# Ion survival at a surface with an exponential neutralisation rate

An ion that approaches a metal surface, is scattered and departs can capture an electron on either leg of its path. The probability that it leaves charged follows from the neutralisation rate along the trajectory. For a rate that falls exponentially with height, and for constant normal speeds on the two legs, this probability has a closed form.

## Premises and conventions

The height $z\ge 0$ is measured along the outward surface normal from the **turning plane**, the plane in which the normal motion of the ion reverses. The following premises are used.

1. **Trajectory.** The ion moves classically. It arrives from $z=\infty$ with constant normal speed $v_{\rm in}>0$, turns at $z=0$ at time $t=0$, and departs to $z=\infty$ with constant normal speed $v_{\rm out}>0$. Both symbols denote magnitudes. Hence
$$
z(t)=\begin{cases}-v_{\rm in}\,t, & t<0,\\ \;\;\,v_{\rm out}\,t, & t>0.\end{cases}
$$
2. **Rate.** An ion that is still charged at time $t$ is neutralised in the next interval $dt$ with probability $R(z(t))\,dt+o(dt)$, where
$$
R(z)=A\,e^{-az},\qquad A>0,\quad a>0 .
$$
The same $A$ and $a$ hold on both legs. The rate depends neither on the lateral position nor on the earlier history of the ion.
3. **No return of charge.** A neutralised particle is not ionised again.
4. **Instantaneous turn.** The collision at $t=0$ changes the velocity but takes no time and does not change the charge state.

The constant $A$ has the dimension of an inverse time and is the rate at the turning plane, because $R(0)=A$. The constant $a$ is an inverse length: the rate falls by a factor $e$ when the height grows by $1/a$.

By premise 3, an ion that leaves charged has been charged throughout. The probability of leaving charged is therefore the probability that no neutralisation event occurs on the whole path.

## The rate equation

Let $S(t)$ be the probability that the particle is still charged at time $t$. To be charged at $t+dt$ it must be charged at $t$ and must then escape neutralisation during $dt$. Premise 2 gives
$$
S(t+dt)=S(t)\,\bigl[1-R(z(t))\,dt+o(dt)\bigr].
$$
Subtracting $S(t)$, dividing by $dt$ and letting $dt\to0$ yields
$$
\frac{dS}{dt}=-R(z(t))\,S(t).
$$

Suppose that the particle is charged at a starting time $t_0<0$, so that $S(t_0)=1$. Multiply the equation by the integrating factor $\exp\int_{t_0}^{t}R(z(t'))\,dt'$. The product rule then gives
$$
\frac{d}{dt}\left[S(t)\exp\int_{t_0}^{t}R(z(t'))\,dt'\right]=0 .
$$
The bracket keeps its initial value, which is 1. Thus
$$
S(t)=\exp\left[-\int_{t_0}^{t}R(z(t'))\,dt'\right].
$$
The survival probability $P$ is obtained for $t_0\to-\infty$ and $t\to+\infty$:
$$
P=\exp\left[-\int_{-\infty}^{\infty}R(z(t))\,dt\right].
$$
The integral converges, as its evaluation on the two legs now shows.

## The two legs

On the inbound leg $z=-v_{\rm in}t$, so the rate is $A e^{a v_{\rm in}t}$ with $t<0$. Its time integral is
$$
x_{\rm in}=\int_{-\infty}^{0}A\,e^{a v_{\rm in}t}\,dt
=\left[\frac{A}{a v_{\rm in}}e^{a v_{\rm in}t}\right]_{-\infty}^{0}
=\frac{A}{a v_{\rm in}} .
$$
On the outbound leg $z=v_{\rm out}t$, and
$$
x_{\rm out}=\int_{0}^{\infty}A\,e^{-a v_{\rm out}t}\,dt
=\left[-\frac{A}{a v_{\rm out}}e^{-a v_{\rm out}t}\right]_{0}^{\infty}
=\frac{A}{a v_{\rm out}} .
$$
The instantaneous turn contributes nothing to the integral. The two contributions add in the exponent, which gives the result:
$$
\boxed{\,P=\exp\left[-\frac{A}{a}\left(\frac1{v_{\rm in}}+\frac1{v_{\rm out}}\right)\right]\,}
$$

The ratio $v_c=A/a$ has the dimension of a speed, so the exponent is dimensionless. Each leg contributes the rate $A$ multiplied by the time $1/(a v)$ that the ion needs to travel the decay length $1/a$ along the normal. A slower leg therefore contributes a larger exponent.

The survival probability depends on $A$ and $a$ through their ratio. If two geometries share the same $v_c$ but have different sums $\Sigma_i=1/v_{{\rm in},i}+1/v_{{\rm out},i}$, then $\ln P_i=-v_c\Sigma_i$. Subtracting the two equations gives
$$
v_c=\frac{\ln(P_1/P_2)}{\Sigma_2-\Sigma_1}.
$$
Two survival probabilities thus determine $v_c$, but they do not determine $A$ and $a$ separately.

## The choice of origin

The prefactor depends on the plane from which height is measured. Let $s$ be the height above another fixed plane, let the turning plane lie at $s=s_t$, and write the rate as $A_s e^{-as}$. Since $s=s_t+z$,
$$
A_s e^{-as}=A_s e^{-as_t}e^{-az},
$$
and comparison with premise 2 gives
$$
A=A_s e^{-as_t}.
$$
With this other origin the survival probability becomes
$$
P=\exp\left[-\frac{A_s e^{-as_t}}{a}\left(\frac1{v_{\rm in}}+\frac1{v_{\rm out}}\right)\right].
$$
If $s_t$ changes while $A_s$ and $a$ stay fixed, the prefactor $A$ in the boxed formula changes with it.

## Where the ion is neutralised

The solution of the rate equation also gives the survival probability at each height. On the inbound leg, integration from $t=-\infty$ to the moment at which the ion reaches height $z$ gives
$$
S_{\rm in}(z)=\exp\left[-x_{\rm in}e^{-az}\right].
$$
On the outbound leg the completed inbound exponent is joined by the part accumulated between the turning plane and height $z$:
$$
S_{\rm out}(z)=\exp\left[-x_{\rm in}-x_{\rm out}\left(1-e^{-az}\right)\right].
$$
At $z=0$ both expressions equal $e^{-x_{\rm in}}$, as premise 4 requires. For $z\to\infty$ the second tends to $P$.

The fractions neutralised on the two legs are the losses of survival probability on them:
$$
f_{\rm in}=1-e^{-x_{\rm in}},\qquad
f_{\rm out}=e^{-x_{\rm in}}\left(1-e^{-x_{\rm out}}\right).
$$
With $P=e^{-x_{\rm in}-x_{\rm out}}$ they satisfy $f_{\rm in}+f_{\rm out}+P=1$. The factor $e^{-x_{\rm in}}$ in $f_{\rm out}$ appears because an ion must survive the approach before it can be neutralised on departure.

The probability per unit height of neutralisation during the approach is
$$
w_{\rm in}(z)=\frac{dS_{\rm in}}{dz}
=a x_{\rm in}\,e^{-az}\exp\left[-x_{\rm in}e^{-az}\right].
$$
The derivative is positive because fewer ions remain charged at smaller heights. To locate the maximum, differentiate the logarithm:
$$
\frac{d\ln w_{\rm in}}{dz}=-a+a x_{\rm in}e^{-az}.
$$
For $x_{\rm in}>1$ this vanishes at
$$
z_*=\frac{\ln x_{\rm in}}{a}.
$$
The second derivative of the logarithm is $-a^2x_{\rm in}e^{-az}<0$, so $z_*$ is the maximum. For $x_{\rm in}\le1$ the first derivative is negative at every $z>0$, and the maximum lies at the turning plane.

On the outbound leg the corresponding density is $w_{\rm out}=a x_{\rm out}e^{-az}S_{\rm out}(z)$. Both $e^{-az}$ and $S_{\rm out}$ decrease with height, so this density is largest at the turning plane.

## Normal speeds from an elastic collision

The two normal speeds can be calculated when the turn is a single elastic collision. Let an ion of mass $m$ and speed $v_0$ strike a free atom of mass $M>m$ that is initially at rest. The ion leaves with speed $v_1$ at the scattering angle $\vartheta$ between its initial and final velocities. Both legs are straight, and the motion is non-relativistic.

If the struck atom acquires speed $V$, momentum conservation gives
$$
M^2V^2=m^2\left(v_0^2+v_1^2-2v_0v_1\cos\vartheta\right),
$$
and energy conservation gives
$$
MV^2=m\left(v_0^2-v_1^2\right).
$$
Multiply the second equation by $M$, equate the two expressions for $M^2V^2$, and divide by $m^2v_0^2$. With $\mu=M/m$ and $k=v_1/v_0$ the result is
$$
\mu(1-k^2)=1+k^2-2k\cos\vartheta,
$$
or
$$
(1+\mu)k^2-2k\cos\vartheta+(1-\mu)=0 .
$$
For $\mu>1$ the product of the roots, $(1-\mu)/(1+\mu)$, is negative. One root is positive and the other negative. Since $k$ is a ratio of speeds, the positive root applies:
$$
k=\frac{\cos\vartheta+\sqrt{\mu^2-\sin^2\vartheta}}{1+\mu}.
$$

Now let the incoming and outgoing paths lie in one plane with the surface normal. The incoming path makes the angle $\theta_i$ with the normal and the outgoing path the angle $\theta_f$, both between $0$ and $\pi/2$. The tangential velocity keeps its direction. With the first component along the surface and the second along the outward normal, the unit vectors of motion are
$$
(\sin\theta_i,-\cos\theta_i),\qquad(\sin\theta_f,\cos\theta_f).
$$
Their scalar product is
$$
\cos\vartheta=\sin\theta_i\sin\theta_f-\cos\theta_i\cos\theta_f=-\cos(\theta_i+\theta_f),
$$
so that $\vartheta=\pi-(\theta_i+\theta_f)$. The normal speeds are
$$
v_{\rm in}=v_0\cos\theta_i,\qquad v_{\rm out}=k v_0\cos\theta_f .
$$

For kinetic energy $E$ the incident speed is $v_0=\sqrt{2E/m}$. Substitution in the boxed result gives
$$
P=\exp\left[-\frac{A}{a}\sqrt{\frac{m}{2E}}\left(\frac1{\cos\theta_i}+\frac1{k\cos\theta_f}\right)\right].
$$
The ratio $k$ depends on the masses and the scattering angle, but not on $E$. At fixed angles, $A$ and $a$, the quantity $-\ln P$ therefore varies as $E^{-1/2}$, and the survival probability rises with energy. A fourfold energy halves the exponent and changes $P$ to $\sqrt P$.

## Numerical illustration: He⁺ reflected from copper

Consider a He⁺ ion of energy 1 keV that undergoes one elastic collision with a copper atom. The given masses are $m=$ 4.00 amu and $M=$ 63.55 amu. The given angles from the normal are $\theta_i=$ 20° and $\theta_f=$ 40°, so the scattering angle is 120°. For the neutralisation rate we assume $A=$ 6 × 10¹⁵ s$^{-1}$ at the turning plane and $a=$ 20 nm$^{-1}$. The probabilities below are results of this model, not measured properties of copper.

The incident speed is $v_0=$ 2.196 × 10⁵ m/s. The mass ratio is $\mu=$ 15.89, and the collision formula gives $k=$ 0.9098. The remaining steps are collected here.

| Quantity | Inbound leg | Outbound leg |
|---|---:|---:|
| Normal speed (m/s) | 2.064 × 10⁵ | 1.531 × 10⁵ |
| Exponent $A/(av)$ | 1.454 | 1.960 |
| Fraction neutralised | 0.766 | 0.201 |

The characteristic speed is $v_c=A/a=$ 3.00 × 10⁵ m/s. The sum of the exponents is 3.413, and therefore
$$
P=e^{-(x_{\rm in}+x_{\rm out})},
$$
with the value $P=$ 0.0329.

The outbound exponent is the larger one because the outbound normal speed is lower. The inbound leg nevertheless neutralises the larger fraction of the original ions, since the outbound leg acts on those that survived the approach. As $x_{\rm in}>1$, the inbound neutralisation density peaks above the turning plane, at $z_*=$ 0.0187 nm.

The plot below shows how the three fractions $f_{\rm in}$, $f_{\rm out}$ and $P$ vary with the ion energy, for the same masses, $\theta_i=$ 20°, $\theta_f=$ 40°, $A=$ 6 × 10¹⁵ s$^{-1}$ and $a=$ 20 nm$^{-1}$. As the energy rises, the inbound loss falls and the survival probability grows. The outbound loss passes through a maximum, because few slow ions survive the approach and few fast ions are neutralised on departure.

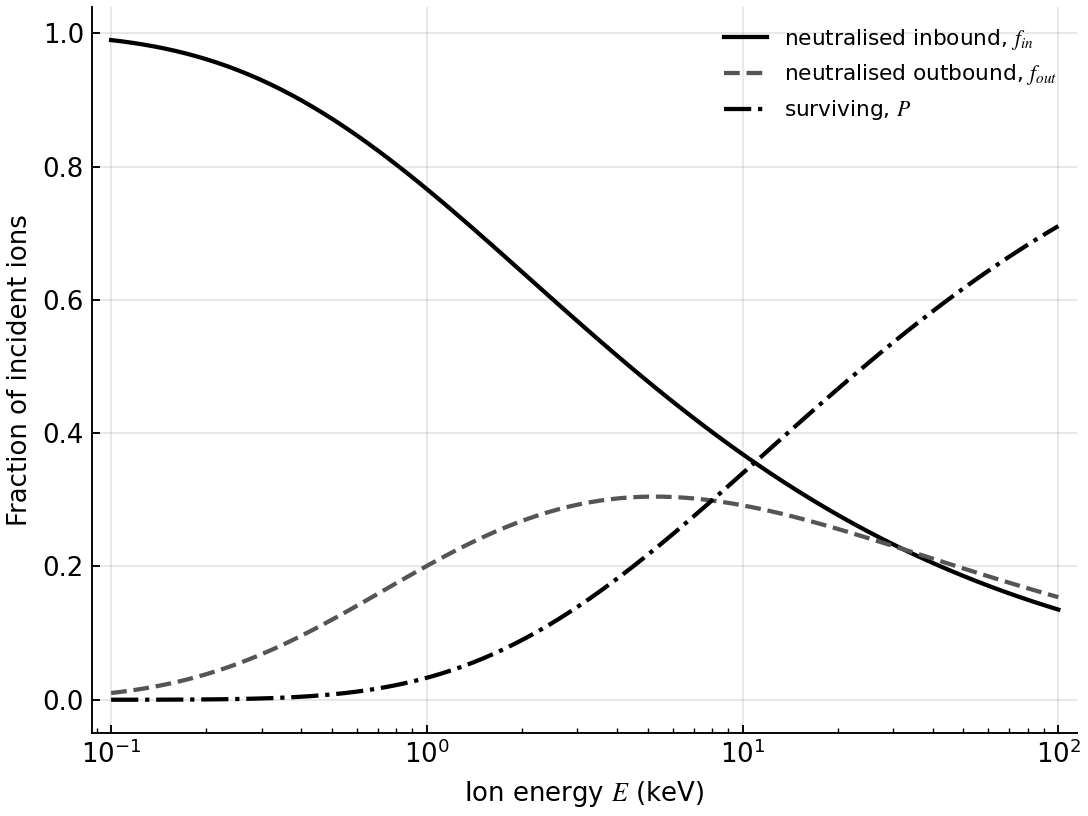

